Directional correlation in a two-photon cascade

An emitter passes through three levels, J₁ → J → J₂, and sends out one photon in each step. We derive the distribution W(θ) of the angle θ between the two photons. At each line marked "Predict", work out an answer before reading on.

1. Premises and conventions

(a) Each level has definite angular momentum and parity, and the coupling to radiation conserves both. The sublevels of the initial level are equally populated, with no coherence between them.

(b) The two emissions are successive first-order events. Step n (n = 1, 2) is a pure electric or pure magnetic multipole of order Lₙ ≥ 1.

(c) Each detector is point-like, accepts the whole of one line and none of the other, and does not distinguish polarisations. All delays between the photons are accepted, and the final sublevel is not observed.

(d) Every sublevel of the middle level decays at the rate Γ/ħ. During its life, J may be coupled to an unpolarised nuclear spin I by a rotationally invariant interaction. This gives energies E_F to the states of total angular momentum F and does not mix J with other levels. The radiation does not act on the nuclear spin, and there is no external field.

W is normalised to a mean of 1 over the sphere. By (a) the first photon is isotropic, so the probability per cascade of finding the photons in dΩ₁ and dΩ₂ is W dΩ₁ dΩ₂/(4π)².

Angular momenta are in units of ħ, with Condon–Shortley phases, and N(j) = 2j + 1 is the number of projections of an angular momentum j. We write (a b c; d e f) for a 3j symbol and {a b c; d e f} for a 6j symbol. Exchanging two columns of a 3j symbol, or reversing all its projections, multiplies it by (−1)^(a+b+c). The Wigner–Eckart theorem for a tensor X of rank K is taken in the form

⟨j m|X_KQ|j′ m′⟩ = (−1)^(j−m) (j K j′; −m Q m′) ⟨j‖X‖j′⟩.

The nuclear coupling is set to zero until section 6.

2. What the first photon leaves behind

Take the z axis along the first photon.

Predict: does the density matrix of the middle level contain coherences between different projections M?

A plane wave along z with helicity λ = ±1 carries angular momentum λ about z. The multipole operator of order L that creates it is therefore a single component of a tensor of rank L. By the Wigner–Eckart theorem, the amplitude for a step from |j m⟩ to |j′ m′⟩ is

c_λ ⟨j′ m′, L λ|j m⟩,   (1)

where the bracket is a Clebsch–Gordan coefficient and c_λ is independent of m and m′. Reflection in a plane containing z reverses λ, so parity conservation gives |c₊₁| = |c₋₁|.

The density matrix element ρ_MM′ is the amplitude to reach M times the conjugate amplitude to reach M′, summed over the initial projection M₁ and over λ. Each term needs M = M₁ − λ = M′. Hence ρ is diagonal, and there are no coherences.

Writing the squared coefficient in (1) as a squared 3j symbol gives the populations

w_M(L, J′) = [N(L)/2] Σ_λ (J L J′; M λ −M−λ)²,   (2)

with L = L₁ and J′ = J₁. By the orthogonality of the 3j symbols, the sum of the squares over M at fixed λ is 1/N(L), so the w_M add up to 1. Thus

ρ = Σ_M w_M(L₁, J₁) |J M⟩⟨J M|.

3. What the second detector measures

Predict: does the second step need a new set of weights?

First put the second detector on the z axis as well. Summing over the final projection and the helicity removes cross terms between different M, as before. By (1), the sublevel M emits towards this detector with a weight proportional to

Σ_λ (J₂ L₂ J; M−λ λ −M)².

Exchange the first and third columns, reverse all projections, and rename λ as −λ. The square is unchanged, and the sum takes the form (2). The same function serves for both steps, and the detector is represented by

σ = Σ_M w_M(L₂, J₂) |J M⟩⟨J M|.

Now move the detector to the angle θ by a rotation R about the y axis. Its operator becomes RσR†, and

W(θ) = N(J) Tr(ρ RσR†).   (3)

To check the prefactor, average RσR† over all orientations. The average commutes with every rotation and has trace 1, so by Schur's lemma it is the unit operator divided by N(J). The mean of (3) is therefore 1.

4. State multipoles

Predict: which basis of operators reduces the trace (3) to a single sum?

We need operators that rotate irreducibly. Define the tensors T_KQ within the level J by ⟨J‖T_K‖J⟩ = √N(K), for K = 0, 1, …, N(J) − 1. The orthogonality of the 3j symbols gives

Tr(T_KQ† T_K′Q′) = δ_KK′ δ_QQ′.

There are N(J)² of them, so they form a basis. Those with Q = 0 are real and diagonal, with elements

t_K(M) = (−1)^(J−M) √N(K) (J J K; M −M 0).

Since ρ and σ are diagonal, their expansions contain Q = 0 terms alone. Define the scaled state multipoles

A_K(n) = √N(J) Σ_M w_M(Lₙ, Jₙ) t_K(M).   (4)

Because t₀ = 1/√N(J), we have A₀ = 1. The expansions are

ρ = Σ_K A_K(1) T_K0/√N(J),
σ = Σ_K A_K(2) T_K0/√N(J).

A rotation mixes components within one rank: R T_K0 R† = Σ_Q D^K_Q0(R) T_KQ, where D^K is the Wigner rotation matrix. The trace with ρ selects equal ranks and Q = 0, and D^K_00 is the Legendre polynomial P_K(cos θ). The two square roots cancel the prefactor in (3), leaving

W(θ) = Σ_K A_K(1) A_K(2) P_K(cos θ).   (5)

5. Which ranks survive

Predict: the level J supports ranks up to twice J. What further limits does the photon impose?

Inserting (2) into (4) gives a sum over three 3j symbols. Racah's contraction formula, with the sum running over μ₁, μ₂ and μ₃, is

Σ (−1)^(l₁+l₂+l₃+μ₁+μ₂+μ₃) (j₁ l₂ l₃; m₁ μ₂ −μ₃) (l₁ j₂ l₃; −μ₁ m₂ μ₃) (l₁ l₂ j₃; μ₁ −μ₂ m₃)
= (j₁ j₂ j₃; m₁ m₂ m₃) {j₁ j₂ j₃; l₁ l₂ l₃}.

Set j₁ = j₂ = L, j₃ = K, l₁ = l₂ = J, l₃ = J′, m₁ = −m₂ = λ and m₃ = 0. The projections then force μ₁ = μ₂ = M and μ₃ = M + λ. Each of the first two symbols equals (−1)^(J+L+J′) times the symbol in (2), so their product is its square. Since J + M is an integer, the phase reduces to (−1)^(J+J′+λ) (−1)^(J−M). For λ = ±1 this gives

Σ_M (−1)^(J−M) (J J K; M −M 0) (J L J′; M λ −M−λ)²
= (−1)^(J+J′+1) (L L K; λ −λ 0) {L L K; J J J′}.

Reversing λ multiplies the right side by (−1)^K. The two helicities therefore cancel for odd K and add for even K, where

A_K(n) = (−1)^(J+Jₙ+1) N(Lₙ) √[N(J) N(K)] (Lₙ Lₙ K; 1 −1 0) {Lₙ Lₙ K; J J Jₙ}.   (6)

The 6j symbol vanishes unless the triples (Lₙ, Lₙ, K) and (J, J, K) obey the triangle rule. So K is even, and K/2 exceeds none of J, L₁ and L₂.

6. Evolution between the emissions

Now restore the nuclear coupling of premise (d).

Predict: can it turn a multipole of one rank into another?

Just after the first emission the joint state is ρ ⊗ 1/N(I). Evolve it for a time t with the operator U, which multiplies each state F by exp(−iE_F t/ħ), and take the trace over the nuclear spin. This defines a linear map on ρ. The map commutes with rotations, because the interaction and the nuclear state are both invariant. Each rank occurs once among the T_KQ, so Schur's lemma makes the map a multiplication:

T_KQ → G_K(t) T_KQ.

Ranks do not mix. Projecting on T_K0 gives

G_K(t) = Tr(T_K0 U T_K0 U†)/N(I),

where the trace covers the joint space. We evaluate it in the states |F m⟩. For a tensor X of rank K acting on one part of a coupled system, with a spectator spin s, the reduction formula is

|⟨(a s) b‖X‖(a′ s) b′⟩|² = N(b) N(b′) {b b′ K; a′ a s}² |⟨a‖X‖a′⟩|².   (7)

Take a = a′ = J, s = I, b = F and b′ = F′. The squared reduced element of T_K is N(K), and it cancels against Σ_m (F F′ K; −m m 0)² = 1/N(K). The terms (F, F′) and (F′, F) combine into cosines, so

G_K(t) = Σ_FF′ g_FF′ cos[(E_F − E_F′)t/ħ],
g_FF′ = N(F) N(F′) {F F′ K; J J I}²/N(I).

The weights g_FF′ are non-negative and add up to G_K(0) = 1.

By (c) and (d), the delays have the distribution (Γ/ħ) exp(−Γt/ħ). With u = Γt/ħ, each cosine averages to an integral of the form ∫₀^∞ exp(−u) cos(xu) du = 1/(1+x²). The averaged factor is

G_K = Σ_FF′ g_FF′/[1 + (E_F − E_F′)²/Γ²].   (8)

It follows that 0 < G_K ≤ 1, and that G_K = 1 without splitting. For K = 0 the triangle rule forces F = F′, so G₀ = 1.

Each multipole of ρ in (5) is multiplied by its G_K. Under premises (a) to (d) the directional correlation is therefore

W(θ) = Σ_(K even) A_K(1) A_K(2) G_K P_K(cos θ),   0 ≤ K/2 ≤ min(J, L₁, L₂),   (9)

with A_K from (6) and G_K from (8). Even Legendre polynomials give W(π − θ) = W(θ). The electric or magnetic character of a step does not appear in (9), since it entered through c_λ, whose modulus dropped out on normalising.

7. Dipole cascades

Predict: what shape can W have when L₁ = L₂ = 1?

The ranks are 0 and 2. With P₂ = (3cos²θ − 1)/2 and a₂ = A₂(1) A₂(2) G₂,

W = 1 + a₂ P₂(cos θ) = (1 − a₂/2)(1 + B cos²θ),   B = 3a₂/(2 − a₂).   (10)

For J = 1 the elements t₂(M) are (1, −2, 1)/√6 for M = 1, 0, −1. Equation (4) becomes A₂ = √2 (w₁ − w₀), and (2) supplies the weights:

J′ = 0:  w₁ = w₋₁ = 1/2,  w₀ = 0,  A₂ = 1/√2;
J′ = 1:  w₁ = w₋₁ = 1/4,  w₀ = 1/2,  A₂ = −1/(2√2);
J′ = 2:  w₁ = w₋₁ = 0.35,  w₀ = 0.30,  A₂ = 1/(10√2).

Equation (6) gives the same values. For a final level J₂ = 0 and G₂ = 1 we obtain

0 → 1 → 0:  a₂ = 1/2,  W ∝ 1 + cos²θ
1 → 1 → 0:  a₂ = −1/4,  W ∝ 1 − (1/3) cos²θ
2 → 1 → 0:  a₂ = 0.05,  W ∝ 1 + (1/13) cos²θ

The signs follow from the populations. The sublevel M = 0 cannot decay to J₂ = 0 by emitting along z. The cascade 1 → 1 → 0 puts more than a third of the population into that sublevel, so it has a minimum on the axis. The other two put in less than a third and have a maximum there.

8. A vector check, and polarisers

Keep J₂ = 0 and no nuclear coupling, and let both steps be electric dipole (E1). Give the photons directions n₁, n₂ and real unit polarisation vectors e₁, e₂.

Predict: how can the amplitude depend on e₁ and e₂?

It is linear in each vector and in the initial state, and it is invariant when all three are rotated together. It is therefore proportional to the contraction of the initial state with the rank-J₁ part of the dyad e₁e₂. Summing its square over the initial sublevels gives the squared norm of that part. With v = e₁·e₂, the norms are v²/3 for the scalar part, (1 − v²)/2 for the antisymmetric part and (3 + v²)/6 for the symmetric traceless part.

The sum of the dyads ee over the two polarisations of a photon is the transverse projector 1 − nn. Over the four polarisation pairs,

Σ v² = Tr[(1 − n₁n₁)(1 − n₂n₂)] = 3 − 1 − 1 + cos²θ = 1 + cos²θ.

The three norms sum to (1 + cos²θ)/3, (3 − cos²θ)/2 and (13 + cos²θ)/6. These reproduce the three shapes of section 7.

Now place ideal linear polarisers before the detectors, with n₂ = −n₁ and an angle φ between their transmission axes.

Predict: how does the coincidence rate of 0 → 1 → 0 depend on φ?

The amplitude is proportional to e₁·e₂ = cos φ. The four outcomes, with each photon passed or blocked, have weights cos²φ, sin²φ, sin²φ and cos²φ, which add up to 2. The probability that both photons of a back-to-back pair pass is

p(φ) = (1/2) cos²φ.   (11)

A magnetic dipole (M1) step couples to the magnetic field of the wave, so its e is replaced by n × e, a quarter turn about the axis. Two M1 steps again give (11), whereas one E1 and one M1 step give (1/2) sin²φ. An E1 step changes the parity and an M1 step keeps it. Thus (11) holds when the initial and final levels have the same parity.

9. Illustration: the Kα–L X-ray cascade in a model of lead

Model the atom as one vacancy in otherwise closed subshells, with the outer electrons as uncoupled spectators and both steps pure E1. A vacancy in the subshell nℓj has angular momentum j and parity (−1)^ℓ. The line names refer to these moves of the vacancy:

Kα₁: 1s(1/2) → 2p(3/2)
Kα₂: 1s(1/2) → 2p(1/2)
Lℓ: 2p(3/2) → 3s(1/2)
Lα₂: 2p(3/2) → 3d(3/2)
Lα₁: 2p(3/2) → 3d(5/2)

Predict: which Kα line can be followed by an anisotropic L line?

After Kα₂ the middle level has J = 1/2. Equation (9) then allows K = 0 alone, and a photon emitted from that level is isotropic. After Kα₁ we have J = 3/2, and K = 2 is allowed.

For J = 3/2 the elements t₂(M) are (1, −1, −1, 1)/2, so A₂ = 2[w(3/2) − w(1/2)], where w(M) is the weight of each of the sublevels ±M. Equation (2) gives

J′ = 1/2 (Kα₁ and Lℓ):  w(3/2) = 3/8,  w(1/2) = 1/8,  A₂ = 1/2;
J′ = 3/2 (Lα₂):  w(3/2) = 0.15,  w(1/2) = 0.35,  A₂ = −2/5;
J′ = 5/2 (Lα₁):  w(3/2) = 0.275,  w(1/2) = 0.225,  A₂ = 1/10.

Take an assumed nuclear spin I = 0.5, so that F = 1 or 2, an assumed splitting ΔE = 0.01 eV between these states, and an assumed width Γ = 6 eV. The numbers below belong to this model.

For K = 2 we have {1 2 2; 3/2 3/2 1/2}² = 0.025, so g₁₂ + g₂₁ = 3/8. The terms with F = F′ carry the remaining 5/8. With x = ΔE/Γ, equation (8) becomes

G₂ = 1 − (3/8) x²/(1 + x²).

Here x = 0.00167, and G₂ falls short of 1 by 1.0 × 10⁻⁶. From (10), W(π/2) = 1 − a₂/2 and W(π) = 1 + a₂, which gives:

Kα₁–Lℓ:  a₂ = 0.250,  W(π/2) = 0.875,  W(π) = 1.250,  W(π)/W(π/2) = 1.429
Kα₁–Lα₂:  a₂ = -0.200,  W(π/2) = 1.100,  W(π) = 0.800,  W(π)/W(π/2) = 0.727
Kα₁–Lα₁:  a₂ = 0.050,  W(π/2) = 0.975,  W(π) = 1.050,  W(π)/W(π/2) = 1.077

Predict: the two Lα lines have anisotropies of opposite sign. Which sign survives if the second detector accepts both equally?

Each W has mean 1, so the combined correlation is their mean weighted by intensity. Assume the same radial integral and the same photon-energy factor for both lines. The dipole operator acts on the orbital motion, with the electron spin as spectator, so (7) makes the intensities proportional to

N(J₂) {J₂ 3/2 1; 1 2 1/2}².

This is 3/10 for Lα₁ and 1/30 for Lα₂, a ratio of 9 to 1. The weighted coefficient of the second step is

A₂ = (9/10)(1/10) + (1/10)(−2/5) = 0.05.

The sign of Lα₁ survives, with half its coefficient. For the unresolved Kα₁–Lα cascade the model gives a₂ = 0.025, and the coincidence rate for back-to-back photons is 1.038 times the rate at a right angle.

Compared with the three resolved cascades, the unresolved Kα₁–Lα cascade stays closest to isotropy, as the plot of W(θ) shows for I = 0.5, ΔE = 0.01 eV and Γ = 6 eV. At a right angle Lα₂ has a maximum, whereas Lℓ, Lα₁ and the unresolved pair have a minimum. All four curves cross W = 1 where P₂ vanishes, at θ = 54.7° and 125.3°.

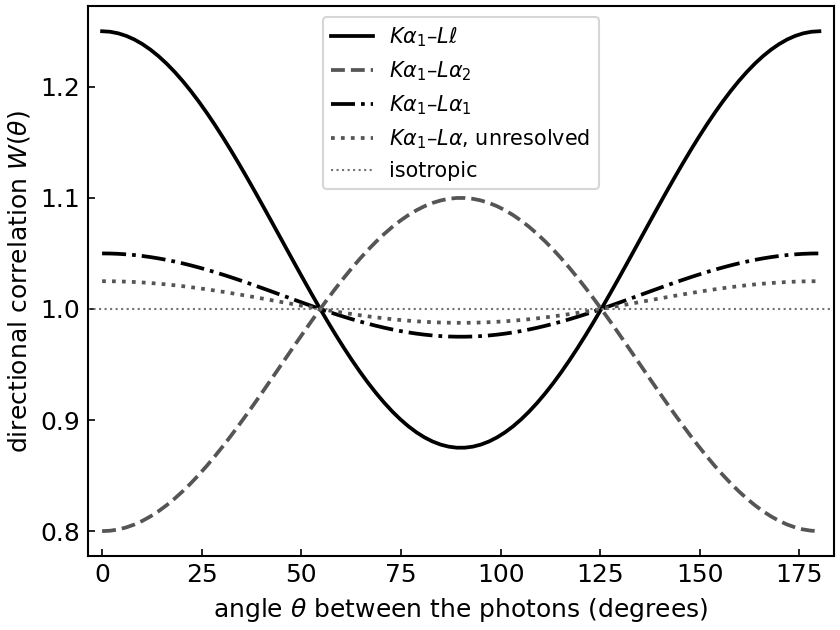

